\section*{Blade-test bond energy for two unequal wafers}

\subsection*{Premises and conventions}

Two flat wafers, labelled $i=1,2$, have thicknesses $d_i$, Young's moduli $Y_i$ and Poisson ratios $\nu_i$. They are bonded face to face. A rigid blade of thickness $h$ is inserted into the interface and holds open a crack. The coordinate $x$ lies in the bond plane and runs from the crack front, $x=0$, to the line $x=L$ at which the leading edges of the blade touch the wafers. The distance $L$ is the crack length. The coordinate $y$ runs along the front. The separated part of each wafer is called an arm. Forces, moments and stored energies are taken per unit length of the front.

The solutions hold under the following premises.
\begin{enumerate}
\item Each wafer is homogeneous, isotropic and linearly elastic, and is free of stress before the blade is inserted.
\item The front is straight, the deformation is independent of $y$, and the strain along $y$ is zero (plane strain).
\item The arms are Euler--Bernoulli beams with small slopes, $d_i\ll L$ and $h\ll L$. Cross-sections remain plane and normal to the midplane, the normal stress across the thickness is set to zero, and the stored energy is that of bending.
\item Both arms are clamped at $x=0$ to the bonded part, which is treated as rigid.
\item The blade is frictionless. No force acts across the open gap, and the support of the pair exerts no force normal to the bond plane.
\item The crack moves quasi-statically. Separating a unit area of interface costs a uniform work $G_c$, called the bond energy.
\end{enumerate}
The bond energy refers to unit area of the interface. Since separation creates two faces, the mean energy per unit area of one face is $\gamma=G_c/2$.

\subsection*{Problem 1. Bending stiffness of one wafer}

An arm is bent to a local curvature $\kappa$. Find the bending moment, the energy stored per unit area and the largest bending stress in the cross-section.

\paragraph{Solution.}
Drop the index $i$. Let $z$ be the distance from the midplane of the arm and $w(x)$ its deflection, both counted positive away from the bond plane. For small slopes $\kappa=w''$, and plane cross-sections give the strain $\varepsilon_x=-z\kappa$. With $\sigma_z=0$, Hooke's law reads
\begin{equation}
\varepsilon_x=\frac{\sigma_x-\nu\sigma_y}{Y},\qquad
\varepsilon_y=\frac{\sigma_y-\nu\sigma_x}{Y}.
\end{equation}
The condition $\varepsilon_y=0$ requires $\sigma_y=\nu\sigma_x$, so that
\begin{equation}\label{eq:modulus}
\sigma_x=E\varepsilon_x,\qquad E=\frac{Y}{1-\nu^2}.
\end{equation}
From here on, $E$ denotes this plane-strain modulus. If premise 2 is replaced by $\sigma_y=0$, Hooke's law gives $E=Y$, and the steps below hold with that value.

The moment of the stress about the midplane defines the bending stiffness $D$:
\begin{equation}\label{eq:stiffness}
M=-\int_{-d/2}^{d/2}\sigma_x z\,dz=D\kappa,\qquad D=\frac{Ed^3}{12}.
\end{equation}
The stress $\sigma_y$ does no work because $\varepsilon_y=0$. The energy per unit area is therefore
\begin{equation}\label{eq:density}
W=\int_{-d/2}^{d/2}\frac{\sigma_x\varepsilon_x}{2}\,dz=\frac{D\kappa^2}{2}=\frac{M^2}{2D}.
\end{equation}
The stress is linear in $z$. For $\kappa>0$ its largest tensile value lies on the face $z=-d/2$, which borders the crack:
\begin{equation}\label{eq:stress}
\sigma=\frac{E\kappa d}{2}=\frac{6M}{d^2}.
\end{equation}

\subsection*{Problem 2. One arm under a line force}

A force $P$ per unit width acts at $x=L$ and pushes an arm away from the bond plane. Find the shape of the arm, its deflection and slope at the load, and its stored energy.

\paragraph{Solution.}
Moment balance on the piece between $x$ and $L$ gives $M(x)=P(L-x)$. With \eqref{eq:stiffness} and the clamp of premise 4,
\begin{equation}
Dw''=P(L-x),\qquad w(0)=w'(0)=0.
\end{equation}
Two integrations give
\begin{equation}\label{eq:shape}
w'(x)=\frac{Px(2L-x)}{2D},\qquad w(x)=\frac{Px^2(3L-x)}{6D}.
\end{equation}
At the load, the deflection $\delta=w(L)$ and the slope $\theta=w'(L)$ are
\begin{equation}\label{eq:tip}
\delta=\frac{PL^3}{3D},\qquad \theta=\frac{PL^2}{2D}=\frac{3\delta}{2L}.
\end{equation}
Beyond $x=L$ the moment vanishes, so that part of the arm is straight and stores no energy. Integrating \eqref{eq:density} over the loaded length gives
\begin{equation}\label{eq:armenergy}
U_{\mathrm{arm}}=\int_0^L\frac{P^2(L-x)^2}{2D}\,dx=\frac{P^2L^3}{6D}=\frac{P\delta}{2}.
\end{equation}
The last form is the work done by a force that rises in proportion to the deflection from zero to $P$.

\subsection*{Problem 3. Two unequal arms on one blade}

The blade separates arms of stiffnesses $D_1$ and $D_2$. Find the force on each arm, the share of the opening taken by each, and the total stored energy.

\paragraph{Solution.}
The blade pushes the two arms in opposite directions. By premise 5 no other force acts on the pair normal to the bond plane, so the two forces have the same magnitude $P$. The arms also have the same length, and their deflections add up to the blade thickness. From \eqref{eq:tip},
\begin{equation}\label{eq:opening}
h=\delta_1+\delta_2=\frac{PL^3}{3}\left(\frac{1}{D_1}+\frac{1}{D_2}\right).
\end{equation}
Define the reduced stiffness $D_*$ by
\begin{equation}\label{eq:reduced}
\frac{1}{D_*}=\frac{1}{D_1}+\frac{1}{D_2},\qquad
D_*=\frac{1}{12}\,\frac{E_1d_1^3\,E_2d_2^3}{E_1d_1^3+E_2d_2^3}.
\end{equation}
Solving \eqref{eq:opening} for the force gives
\begin{equation}\label{eq:force}
P=\frac{3D_*h}{L^3}.
\end{equation}
Insertion into \eqref{eq:tip} gives $\delta_i=f_ih$, with the shares
\begin{equation}\label{eq:shares}
f_1=\frac{D_*}{D_1}=\frac{D_2}{D_1+D_2},\qquad
f_2=\frac{D_*}{D_2}=\frac{D_1}{D_1+D_2},\qquad f_1+f_2=1.
\end{equation}
By \eqref{eq:armenergy}, arm $i$ stores the energy $f_iPh/2$. The arm of lower stiffness thus takes the larger share of both the opening and the energy. The total is
\begin{equation}\label{eq:energy}
U=\frac{Ph}{2}=\frac{3D_*h^2}{2L^3}.
\end{equation}

\subsection*{Problem 4. Energy release rate}

The energy release rate $G$ is the mechanical energy set free per unit area of new crack. Find $G$ for a blade at rest. Reduce the result for equal wafers and for a rigid second wafer.

\paragraph{Solution.}
Let the front advance so that the crack length grows by $dL$. The blade does not move and the opening stays equal to $h$, so the blade does no work. The energy set free is the decrease of $U$, and the new area per unit width is $dL$. From \eqref{eq:energy},
\begin{equation}\label{eq:Greduced}
G=-\left(\frac{\partial U}{\partial L}\right)_h=\frac{9D_*h^2}{2L^4}.
\end{equation}
With $D_*$ from \eqref{eq:reduced}, the numerical factor is $9/24=3/8$, and
\begin{equation}\label{eq:main}
\boxed{G=\frac{3h^2}{8L^4}\,\frac{E_1d_1^3\,E_2d_2^3}{E_1d_1^3+E_2d_2^3}}
\end{equation}
This expression is unchanged when the labels 1 and 2 are exchanged. The second fraction has the dimension of energy and $h^2/L^4$ that of an inverse area, so $G$ is an energy per area.

For equal wafers, $E_1=E_2=E$ and $d_1=d_2=d$, the second fraction equals $Ed^3/2$, and
\begin{equation}\label{eq:equal}
G=\frac{3Ed^3h^2}{16L^4}.
\end{equation}
For a rigid second wafer, $D_2\to\infty$, the reduced stiffness tends to $D_1$ and wafer 1 takes the whole opening:
\begin{equation}\label{eq:rigid}
G\to\frac{3E_1d_1^3h^2}{8L^4}.
\end{equation}
The reduced stiffness rises monotonically with $D_2$ and equals $D_1/2$ at $D_2=D_1$. At given $h$ and $L$, stiffening the second wafer from equality to rigidity therefore doubles $G$.

\subsection*{Problem 5. Equilibrium length and stability}

Find the crack length at which the crack comes to rest in an interface of bond energy $G_c$. Show that this state is stable, and find how the length depends on the blade thickness.

\paragraph{Solution.}
Up to a constant, the sum of the elastic energy and the work spent on separation is
\begin{equation}
\Phi(L)=\frac{3D_*h^2}{2L^3}+G_cL.
\end{equation}
Its derivatives at fixed $h$ are
\begin{equation}
\Phi'=G_c-G,\qquad \Phi''=\frac{18D_*h^2}{L^5}>0.
\end{equation}
A crack with $G>G_c$ lowers $\Phi$ by growing. As it grows, $G$ falls as $L^{-4}$ until $G=G_c$. Because $\Phi''$ is positive for every $L>0$, this stationary point is the single minimum of $\Phi$, and the equilibrium is stable. It lies at
\begin{equation}\label{eq:length}
L=\left(\frac{9D_*h^2}{2G_c}\right)^{1/4}.
\end{equation}
Equation \eqref{eq:main}, evaluated with the length of the arrested crack, therefore gives the bond energy $G_c$. For equal wafers, \eqref{eq:equal} then gives $\gamma=3Ed^3h^2/(32L^4)$. For a given pair, \eqref{eq:length} shows that $L$ is proportional to $\sqrt{h}$.

\subsection*{Problem 6. Two checks and the stress at the front}

(a) Derive $G$ for arms loaded by a constant force $P$. (b) Find the force needed to push the blade along the interface, and compare it with $G$. (c) Find the bending stress in each arm at the front of an arrested crack.

\paragraph{Solution.}
(a) At constant force the load does work as the opening grows, so the mechanical energy is $\Pi=U-Ph$. Equations \eqref{eq:force} and \eqref{eq:energy} give $h=PL^3/(3D_*)$ and $\Pi=-P^2L^3/(6D_*)$. Hence
\begin{equation}\label{eq:moment}
G=-\left(\frac{\partial\Pi}{\partial L}\right)_P=\frac{P^2L^2}{2D_*}
=\frac{M_0^2}{2D_1}+\frac{M_0^2}{2D_2},
\end{equation}
where $M_0=PL$ is the moment in each arm at the front. Inserting \eqref{eq:force} recovers \eqref{eq:Greduced}. Comparison with \eqref{eq:density} shows that $G$ is the sum of the bending energies per unit area of the two arms at $x=0$. At constant force $G$ rises as $L^2$, so the state $G=G_c$ is unstable under this loading.

(b) A frictionless contact force is normal to the face of the arm. To first order in the slope, arm $i$ pushes the blade out of the crack with the force $P\theta_i$. By \eqref{eq:tip} and \eqref{eq:force}, the force that balances both arms is
\begin{equation}\label{eq:push}
Q=P(\theta_1+\theta_2)=\frac{3Ph}{2L}=\frac{9D_*h^2}{2L^4}=G.
\end{equation}
This agrees with energy conservation. When blade and front advance together by $\Delta$, both $L$ and $U$ are unchanged, and the work $Q\Delta$ supplies the separation work $G_c\Delta$.

(c) Setting $G=G_c$ in \eqref{eq:moment} gives $M_0=\sqrt{2D_*G_c}$. The moment $P(L-x)$ is largest at the front, so by \eqref{eq:stress} the largest bending stress in arm $i$ is
\begin{equation}\label{eq:rootstress}
\sigma_i=\frac{6\sqrt{2D_*G_c}}{d_i^2}.
\end{equation}
It is independent of the blade thickness, and it is higher in the thinner wafer.

\subsection*{Problem 7. Sensitivity to the inputs}

(a) Find the first-order change of $G$ caused by small changes of its inputs, and the resulting uncertainty for two wafers of one material. (b) For such a pair, find the error made by using \eqref{eq:equal} with the mean thickness.

\paragraph{Solution.}
(a) Differentiating the first relation in \eqref{eq:reduced} and multiplying by $-D_*$ gives $d\ln D_*=f_1\,d\ln D_1+f_2\,d\ln D_2$. With \eqref{eq:stiffness} and \eqref{eq:Greduced},
\begin{equation}
\frac{\Delta G}{G}=2\frac{\Delta h}{h}-4\frac{\Delta L}{L}
+\sum_{i=1}^{2}f_i\left(\frac{\Delta E_i}{E_i}+3\frac{\Delta d_i}{d_i}\right).
\end{equation}
Each wafer enters with its share of the opening as weight. For one material, $E_1=E_2=E$, the two modulus terms combine into $\Delta E/E$, since $f_1+f_2=1$. Let $u_L$, $u_h$, $u_E$ and, for each thickness, $u_d$ be the standard uncertainties of independent errors. Their first-order contributions add in quadrature:
\begin{equation}\label{eq:uncertainty}
\left(\frac{u_G}{G}\right)^2=\left(\frac{4u_L}{L}\right)^2+\left(\frac{2u_h}{h}\right)^2
+\left(\frac{u_E}{E}\right)^2+\sum_{i=1}^{2}\left(\frac{3f_iu_d}{d_i}\right)^2.
\end{equation}

(b) Write $d_1=\bar d(1-s)$ and $d_2=\bar d(1+s)$, where $\bar d$ is the mean thickness and $s=(d_2-d_1)/(d_1+d_2)$. Then $d_1^3+d_2^3=2\bar d^{\,3}(1+3s^2)$ and $d_1^3d_2^3=\bar d^{\,6}(1-s^2)^3$. The value $\bar G$ obtained from \eqref{eq:equal} with $d=\bar d$ is related to \eqref{eq:main} by
\begin{equation}\label{eq:mean}
\frac{\bar G}{G}=\frac{\bar d^{\,3}(d_1^3+d_2^3)}{2d_1^3d_2^3}=\frac{1+3s^2}{(1-s^2)^3}.
\end{equation}
For $0<|s|<1$ the numerator of the last fraction exceeds 1 and the denominator is below 1. The mean thickness therefore overestimates the bond energy of an unequal pair.

\subsection*{Problem 8. Reading the crack length}

A detector registers the crack where the gap is at least $g_0$, with $0<g_0<h$. It reports the visible length $L_v$ from the blade contact to the point where the gap equals $g_0$. Find $L$ from $L_v$, and the error in $G$ if $L_v$ is used in its place.

\paragraph{Solution.}
The gap is $g=w_1+w_2$. With $\xi=x/L$, equations \eqref{eq:shape} and \eqref{eq:force} give
\begin{equation}
g=\frac{Px^2(3L-x)}{6D_*}=\frac{h}{2}\,\xi^2(3-\xi).
\end{equation}
The stiffnesses have cancelled. The derivative $dg/d\xi=3h\xi(2-\xi)/2$ is positive for $0<\xi\le1$, so $g=g_0$ has one root $\xi_0$ in this interval.

The substitution $\xi=1+2\cos\varphi$, with $\pi/2<\varphi<2\pi/3$, and the identity $\cos3\varphi=4\cos^3\varphi-3\cos\varphi$ turn the gap into $g=h(1-\cos3\varphi)$. Since $3\varphi$ lies between $3\pi/2$ and $2\pi$, the root has $3\varphi=2\pi-\arccos(1-g_0/h)$, and
\begin{equation}\label{eq:hidden}
\xi_0=1+2\cos\left[\frac{2\pi}{3}-\frac13\arccos\left(1-\frac{g_0}{h}\right)\right].
\end{equation}
The detector misses the length $\xi_0L$ next to the front. If $G_v$ denotes \eqref{eq:main} evaluated with $L_v$, then
\begin{equation}\label{eq:visible}
L=\frac{L_v}{1-\xi_0},\qquad \frac{G_v}{G}=\frac{1}{(1-\xi_0)^4}>1.
\end{equation}
The fraction $\xi_0$ is fixed by $g_0/h$. It therefore cancels from the ratio of two bond energies measured with the same blade and the same threshold.

\subsection*{Problem 9. Two fused silica wafers annealed at 200\,$^\circ$C}

Two fused silica wafers are modelled as isotropic plates with an assumed Young's modulus of 70 GPa and an assumed Poisson ratio of 0.2. Their thicknesses are $d_1=500$~$\mu$m and $d_2=700$~$\mu$m. The blade has $h=100$~$\mu$m, and the detector has an assumed threshold $g_0=150$~nm. The made-up readings of this exercise are $L_v=24$~mm before an anneal at 200\,$^\circ$C and $L_v=15$~mm after it. Both tests are made at room temperature, and the same elastic constants and the premises above are assumed for both. The results are those of this model.

(a) Find the bond energy before and after the anneal. (b) For the annealed pair, find the deflections, forces and stresses, and the crack length for a blade of thickness 200~$\mu$m. (c) Find the uncertainty of its bond energy for independent errors with $u_L=0.3$~mm on the corrected length, $u_h=2$~$\mu$m, $u_d=5$~$\mu$m and an assumed $u_E/E=3$\,\%. Compare it with the errors found in Problems 7(b) and 8.

\paragraph{Solution.}
(a) Equation \eqref{eq:modulus} gives $E=72.9$~GPa for both wafers. From \eqref{eq:stiffness} and \eqref{eq:reduced},
\begin{equation}
D_1=0.760\ \mathrm{N\,m},\qquad D_2=2.08\ \mathrm{N\,m},\qquad D_*=0.557\ \mathrm{N\,m}.
\end{equation}
Equation \eqref{eq:hidden} gives $\xi_0=0.0318$. Correcting each reading with \eqref{eq:visible} and inserting the length into \eqref{eq:main} yields the following values.
\begin{center}
\begin{tabular}{lcc}
\hline
 & before the anneal & after the anneal\\
\hline
$L_v$ (mm) & 24 & 15\\
$L$ (mm) & 24.8 & 15.5\\
$G_c$ (mJ/m$^2$) & 66.4 & 435\\
$\gamma$ (mJ/m$^2$) & 33.2 & 217\\
\hline
\end{tabular}
\end{center}
The bond energy rises by the factor 6.55. This factor is the fourth power of the ratio of the two readings, so it is independent of the assumed elastic constants and threshold.

The bond energy $G_c$ inferred from the crack length $L=15.5$~mm is plotted against the thickness $d_2$ of the second wafer, with $d_1=500$~$\mu$m, $h=100$~$\mu$m and $E=72.9$~GPa held fixed. The unequal-wafer result \eqref{eq:main} passes through 435~mJ/m$^2$ at $d_2=700$~$\mu$m and bends over toward the rigid limit \eqref{eq:rigid}, 593~mJ/m$^2$. The equal-wafer formula \eqref{eq:equal} with the mean thickness touches this curve at $d_2=d_1$, lies above it on both sides and does not level off.

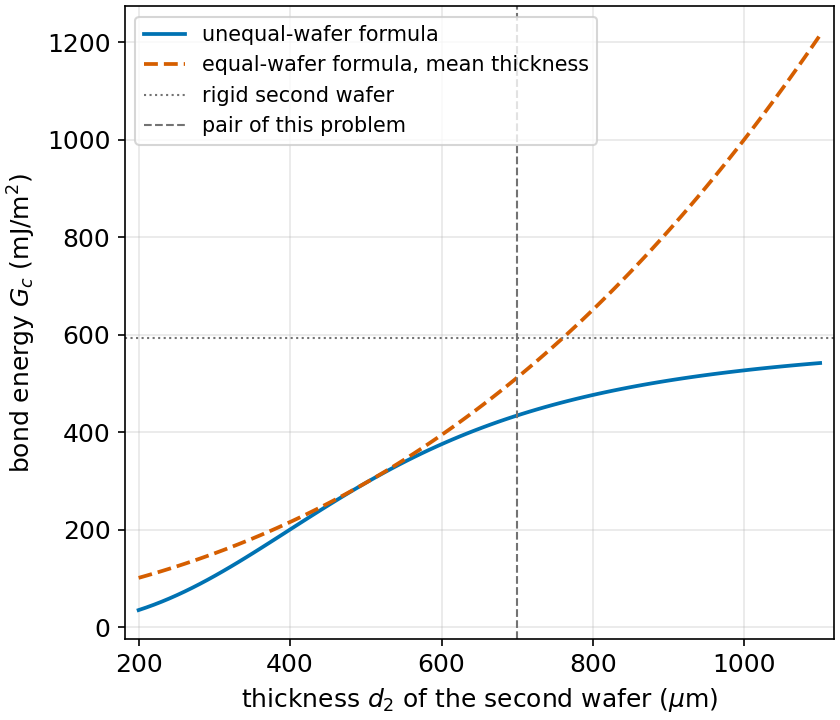

(b) The shares \eqref{eq:shares} are $f_1=0.733$ and $f_2=0.267$. The thinner wafer is deflected by 73.3~$\mu$m and the thicker one by 26.7~$\mu$m. By \eqref{eq:force} the blade presses on each arm with $P=44.9$~N/m, and by \eqref{eq:push} it advances under $Q=0.435$~N/m. Equation \eqref{eq:rootstress} gives the bending stresses $\sigma_1=16.7$~MPa and $\sigma_2=8.52$~MPa.

The ratios that premise 3 takes to be small are at most $d_2/L=0.0452$ for the thickness and $\theta_1=0.00710$ for the slope; both are below $1/20$. With the thicker blade, \eqref{eq:length} gives a crack length $L=21.9$~mm at the same bond energy and the same stresses.

(c) The relative contributions to \eqref{eq:uncertainty} are 7.7\,\% from the length, 4.0\,\% from the blade, 3\,\% from the modulus, 2.2\,\% from $d_1$ and 0.57\,\% from $d_2$. The length contributes the most. Their sum in quadrature is 9.5\,\%.

For this pair $s=0.167$, so by \eqref{eq:mean} the equal-wafer formula with the mean thickness overestimates the bond energy by 18\,\%. By \eqref{eq:visible}, using the visible length without correction overestimates it by 14\,\%. Each of these errors exceeds the standard uncertainty. With the unequal-wafer formula \eqref{eq:main} and the corrected length, the bond energy of the model pair annealed at 200\,$^\circ$C is
\begin{equation}
G_c=(0.43\pm0.04)\ \mathrm{J/m^2}.
\end{equation}